Wire spreading and critical area: which way does the response go?

Question. A model metal level consists of long parallel lines of assumed width w = 50 nm, separated by spaces s = w, with an assumed total line length L = 1000 m. The lines are spread until s = 2w, while w and L are kept. How do the critical areas for shorts and opens respond? How does the answer change if (a) the added pitch goes into the line width, (b) the footprint is held instead of the line length, (c) the defect size parameter grows, or (d) missing-material defects become more frequent?

Premises and result

Defects are discs of diameter x with centres distributed uniformly over the array. Line ends and array borders are left out. A disc of extra material causes a short if it spans a space; a disc of missing material causes an open if it spans a line. The size density is x₀²/x³ for x > x₀. Its integral is 1/2, and the other half of the defects are smaller than x₀. Both s and w exceed x₀, so these smaller defects cause no fault.

Let p = w + s be the pitch. A disc with x > s spans a given space if its centre lies in a strip of width x − s. There is one such strip per pitch. The short probability is therefore (x − s)/p for s < x < b, with b = s + p = 2s + w. At x = b the strips meet, and for larger x the probability is 1.

Averaging over size gives two terms:

∫ from s to b of (x − s)/(p x³) dx = (b − s)²/(2psb²) = p/(2sb²)

∫ from b to ∞ of dx/x³ = 1/(2b²)

Their sum is (p + s)/(2sb²) = 1/(2sb). For an array of area A the mean critical area for shorts is thus

a_s = A x₀² / [2s(2s + w)].   (1)

Exchanging lines and spaces gives the mean critical area for opens:

a_o = A x₀² / [2w(2w + s)].   (2)

With A = L(w + s), these become

a_s = (L x₀²/2s)(1 − 1/m_s),  m_s = 2 + w/s,   (3)

a_o = (L x₀²/2w)(1 − 1/m_o),  m_o = 2 + s/w.   (4)

The first factor in (3) is the critical area of a lone space of length L, since ∫ from s to ∞ of (x − s)/x³ dx = 1/(2s). The bracket corrects for overlap: where strips of neighbouring spaces overlap, the area counts once. The number m_s is the defect size at which overlap begins, in units of the smallest size that causes a short. Equation (4) has the same meaning for lines.

The spreading itself

Reasoning. Doubling s halves the lone-space factor in (3). Overlap now begins at m_s = 5/2 instead of 3, so the bracket falls too, from 2/3 to 3/5. Shorts must drop to somewhat less than half.

For opens, the lone-line factor in (4) stays the same because w is unchanged. The lines stand farther apart, so their strips overlap later: m_o rises from 3 to 4 and the bracket from 2/3 to 3/4. Opens must rise by one eighth. The same lines now offer large defects more separate places to hit.

Calculation. Take an assumed x₀ = 20 nm. Before spreading, a_s = a_o = 0.0267 cm². Afterwards a_s = 0.0120 cm² and a_o = 0.0300 cm², which are 0.450 and 1.12 times the initial value.

The plot below shows both critical areas, relative to their common value at s = w, as the spaces widen with w, L and x₀ held fixed. Shorts fall steeply at first and then more slowly, while opens rise by a much smaller amount.

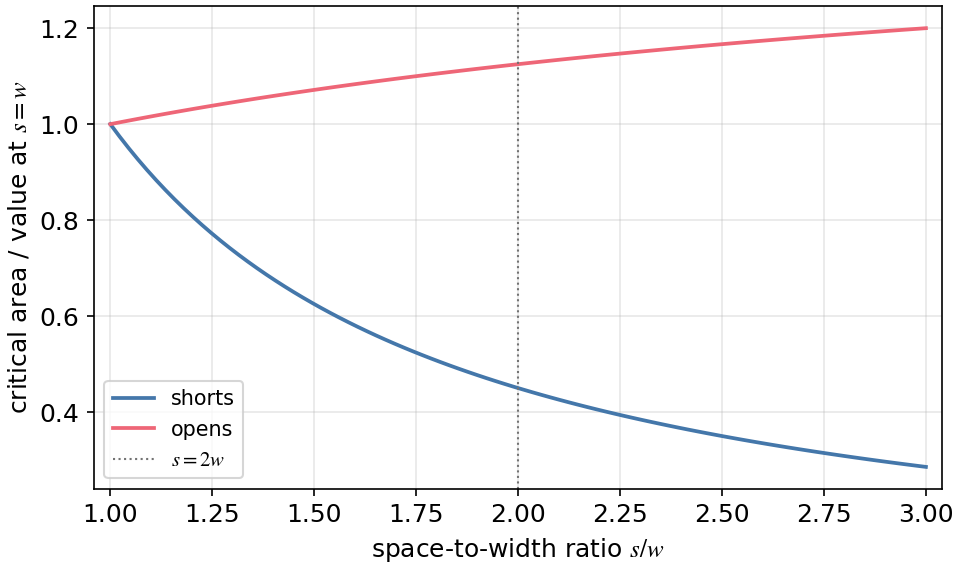

Let D_e and D_m be the densities of extra-material and missing-material defects, counted over all sizes. The assumed values are equal: D_e = 2 per cm² and D_m = 2 per cm². The expected number of fault-causing defects is

N = D_e a_s + D_m a_o.   (5)

It falls from 0.107 to 0.0840. If the defects are independent and Poisson distributed, and one fault fails the array, the yield is exp(−N). It rises from 89.9 % to 91.9 %.

Change (a): the added pitch goes into the line width

Reasoning. The final state is now a width of 2w with a space of w. This is the spread array with lines and spaces exchanged, so the two responses trade places: opens drop to less than half, and shorts rise by one eighth. With equal defect densities, N must be the same as after spreading.

Calculation. The critical area for shorts becomes 0.0300 cm² and that for opens 0.0120 cm². The sum (5) gives N = 0.0840, as predicted.

Change (b): the footprint is held

Reasoning. The pitch grows from 2w to 3w. At fixed area the line length therefore shrinks to 2/3 of its initial value, and both critical areas found for fixed length are multiplied by 2/3. Shorts fall further. For opens the sign reverses: the factor 2/3 outweighs the rise by one eighth. This reduction comes from having less wire in the array.

Calculation. Equations (1) and (2) at the initial area give 0.300 times the initial critical area for shorts and 0.750 times that for opens.

Change (c): the size parameter grows

Let x₀ rise to an assumed 30 nm at unchanged D_e and D_m.

Reasoning. The density of defects larger than a size x > x₀ is D x₀²/(2x²), where D is D_e or D_m. It grows as x₀² at each such size. The new x₀ is still smaller than every width and space considered, so (1) and (2) remain valid. Every critical area is multiplied by the same factor. The relative benefit of spreading cannot change, but the number of faults it avoids must grow.

Calculation. The common factor is 2.25. Now N is 0.240 before spreading and 0.189 after it. The ratio of the two remains 0.787, while the reduction in N grows from 0.0227 to 0.0510.

Change (d): more missing-material defects

Let D_m rise to an assumed 10 per cm², with D_e and the original x₀ kept.

Reasoning. Spreading removes somewhat more than half of the initial critical area for shorts and adds one eighth of the equal initial critical area for opens. Gain and loss therefore balance at a ratio D_m/D_e somewhat above 4. Below the balance spreading lowers N; above it spreading raises N. The assumed ratio is 5, close enough to the estimate that the sign has to be calculated.

Calculation. Setting the change of (5) to zero gives

D_m/D_e = (decrease of a_s)/(increase of a_o) = 4.40.

The assumed ratio lies above this value, so the response changes sign: N goes from 0.320 to 0.324. Spreading still suppresses shorts, but the added opens now outnumber the shorts avoided.

Summary of the responses

Final critical area divided by its value at s = w:

Change | shorts | opens
Space doubled, length held | 0.450 | 1.12
Width doubled, length held | 1.12 | 0.450
Space doubled, footprint held | 0.300 | 0.750

Changes (c) and (d) leave the first row as it is. The size parameter multiplies N before and after spreading by the same factor, whereas the ratio of defect densities sets the weights of the two columns and can reverse the sign of the total response.